# How far does the logarithmic threshold shift from uniform border traps hold?

I have an 8 nm Al₂O₃ gate oxide on n-type GaN, with a uniform volume density $N$ of border traps. Under positive gate bias, electrons tunnel from the GaN into the traps and fill them up to a front $x_m(t)$. I get

$$\Delta V=\frac{qN}{\varepsilon}\left(d\,x_m-\frac{x_m^2}{2}\right),$$

where $d$ is the oxide thickness. This should be linear in $\ln t$ while $x_m\ll d$. How does the shift scale with time, thickness and tunnelling length, and where do the regimes change?

---

## Answer

The shift grows as $t$, then as $\ln t$, then saturates. Within the logarithmic regime the slope falls by the fraction $x_m/d$, twice the fraction by which the shift itself falls below the straight line.

### Model and conventions

Let $x$ run from the GaN interface ($x=0$) to the gate ($x=d$), and let $q>0$. The traps start empty and neutral, capture one electron each, and neither emit nor exchange charge with the gate. Their capture time is

$$\tau(x)=\tau_0e^{x/\lambda},$$

with $\tau_0$ and $\lambda$ independent of the trapped charge. For a tunnelling amplitude that decays as $e^{-\kappa x}$, $\lambda=1/(2\kappa)$.

Threshold is defined at a fixed semiconductor charge. A layer of trapped electrons at $x$ then raises the field between itself and the gate by $qN\,dx/\varepsilon$, over a distance $d-x$. With the filled fraction $f=1-e^{-t/\tau(x)}$,

$$\Delta V=\frac{qN}{\varepsilon}\,J,\qquad J=\int_0^d(d-x)\,f(x,t)\,dx .$$

A sharp front, $f=1$ up to $x_m=\lambda\ln(t/\tau_0)$ and zero beyond, gives your formula.

### Dimensional analysis

The charge enters through $qN/\varepsilon$, in V/m². The six quantities $\Delta V,\ qN/\varepsilon,\ d,\ \lambda,\ t,\ \tau_0$ contain three independent units, so three groups remain:

$$\frac{\varepsilon\,\Delta V}{qNd^2}=G\!\left(\frac{t}{\tau_0},\frac{\lambda}{d}\right).$$

Hence $\Delta V\propto N/\varepsilon$ in every regime of this model, and a change of $\tau_0$ shifts the curve along the $\ln t$ axis. For a sharp front the two arguments merge into $\xi=x_m/d$, and $G=\xi-\xi^2/2$.

Below, $s=t/\tau_0$ measures time against the fastest trap and $p=t/\tau(d)=s\,e^{-d/\lambda}$ against the slowest.

### Short times: $s\ll1$, $\lambda\ll d$

Expanding $f\approx se^{-x/\lambda}-\tfrac12s^2e^{-2x/\lambda}$ and integrating gives

$$J\approx\lambda d\,s\left(1-\frac{\lambda}{d}-\frac{s}{4}\right).$$

The shift is linear in $t$. The change to logarithmic growth lies around $t=\tau_0$.

### Logarithmic regime: $s\gg1$, $p\ll1$

The front is smooth, and its width can be included. Put $y=t/\tau(x)$, so that $x=\lambda(\ln s-\ln y)$ and $-f'(x)\,dx$ becomes the weight $e^{-y}dy$. Integration by parts turns $J$ into the average of $dx-x^2/2$ over this weight, once the limits are extended to $0<y<\infty$. The integrals

$$\int_0^\infty e^{-y}\ln y\,dy=-\gamma,\qquad \int_0^\infty e^{-y}\ln^2y\,dy=\gamma^2+\frac{\pi^2}{6}$$

give a mean front position and a variance

$$x_e=\lambda\left(\ln\frac{t}{\tau_0}+\gamma\right),\qquad \sigma^2=\frac{\pi^2\lambda^2}{6},$$

where $\gamma$ is Euler's constant. Therefore

$$\boxed{\Delta V\approx\frac{qN}{\varepsilon}\left(d\,x_e-\frac{x_e^2}{2}-\frac{\pi^2\lambda^2}{12}\right)}$$

The finite width moves the front forward by $\gamma\lambda$ and subtracts a constant. Extending the limits leaves out two terms in $J$: $+\lambda^2p$ from the gate end and $+d\lambda e^{-s}/s$ from the GaN end, each to leading order.

The slope is

$$\frac{d\,\Delta V}{d\ln t}=\frac{qN\lambda}{\varepsilon}(d-x_e).$$

It has dropped by a fraction $\delta$ from its limit $qN\lambda d/\varepsilon$ when $x_e=\delta d$, that is, at

$$t_\delta=\tau_0\,e^{\delta d/\lambda-\gamma}.$$

### Long times: $p\gg1$, $\lambda\ll d$

The last empty traps sit next to the gate. With $h=d-x$, their empty fraction is $\exp(-pe^{h/\lambda})\approx e^{-p}e^{-ph/\lambda}$, so

$$J\approx\frac{d^2}{2}-\frac{\lambda^2e^{-p}}{p^2}.$$

The shift saturates at $qNd^2/(2\varepsilon)$. The crossover is at $p=1$, or $t=\tau_0e^{d/\lambda}$.

### Long tunnelling length: $\lambda\gg d$

All traps now have nearly the same capture time. To first order in $d/\lambda$, at fixed $s$,

$$J\approx\frac{d^2}{2}\left(1-e^{-s}\right)-\frac{d^3}{6\lambda}\,s\,e^{-s}.$$

The logarithmic window has closed: its length on the $\ln t$ axis is $d/\lambda$, which must be large for the window to exist.

### Crossovers at a glance

| Varied quantity | Lower side | Upper side | Crossover |
|---|---|---|---|
| $t$, early | $\Delta V\propto t$ | linear in $\ln t$ | $\tau_0$ |
| $t$, late | logarithmic, slope falling | saturated | $\tau_0e^{d/\lambda}$ |
| $d$, at fixed $t\gg\tau_0$ | $\Delta V\propto d^2$ | $\Delta V\propto d$ | $\lambda\ln(t/\tau_0)$ |
| $\lambda$, at fixed $t\gg\tau_0$ | $\Delta V\propto\lambda$ | independent of $\lambda$ | $d/\ln(t/\tau_0)$ |

The thickness row follows because a thin oxide is already full, while in a thick one $x_e$ does not depend on $d$. On the thick side the local exponent is

$$\frac{d\ln\Delta V}{d\ln d}=\frac{d\,x_e}{d\,x_e-x_e^2/2-\pi^2\lambda^2/12},$$

which tends to 1 for $d\gg x_e\gg\lambda$. For small $\lambda$, the leading factor is $J\approx d\,x_e\,(1-x_e/2d)$, with $x_e\propto\lambda$.

### Numbers for your stack

I model the oxide as corundum with its c axis along the gate field, with a static dielectric constant of 11.614 (compiled value, Stokey 2021). The trap parameters are assumed: $N=$ 5 × 10¹⁸ cm⁻³, $\lambda=$ 0.125 nm and $\tau_0=$ 10⁻¹⁰ s. The results below belong to this model.

| $t$ (s) | $x_e$ (nm) | $\Delta V$ (mV) | slope (mV per decade) |
|---|---|---|---|
| 10⁻⁶ | 1.22 | 70.3 | 15.2 |
| 10⁻³ | 2.09 | 113 | 13.3 |
| 1 | 2.95 | 150 | 11.3 |
| 10³ | 3.81 | 181 | 9.39 |

- **Straightness.** The slope is down by one tenth at 33.8 ns and by one half at 4430 s. At 10³ s the straight line $qNd\,x_e/\varepsilon$ overestimates the shift by 31.4 %.
- **Front width.** At 10³ s your sharp-front formula gives 179 mV, which is 2.27 mV below the smooth-front result.
- **Saturation.** The limit is 249 mV, with its crossover at 6.24 × 10¹⁷ s.
- **Thickness.** At 10³ s the crossover thickness is 3.74 nm. Your oxide is thicker than that, and its local thickness exponent is 1.31.

So in this model the shift stays far from its saturation time throughout the table, yet its slope falls steadily. The condition for a straight line is $x_e\ll d$; having $t\ll\tau_0e^{d/\lambda}$ does not suffice.

The shift bends away from the straight line many decades before it levels off near $\tau_0e^{d/\lambda}$. The plot compares the full integral for $\Delta V$ with the line $qNd\,x_e/\varepsilon$ as functions of time, for $d=$ 8 nm, $\lambda=$ 0.125 nm, $\tau_0=$ 10⁻¹⁰ s, $N=$ 5 × 10¹⁸ cm⁻³ and a dielectric constant of 11.614.

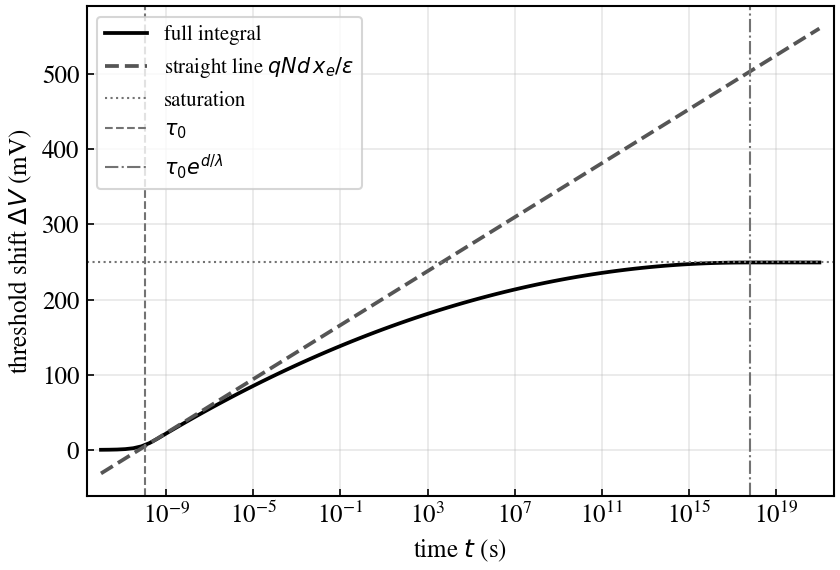

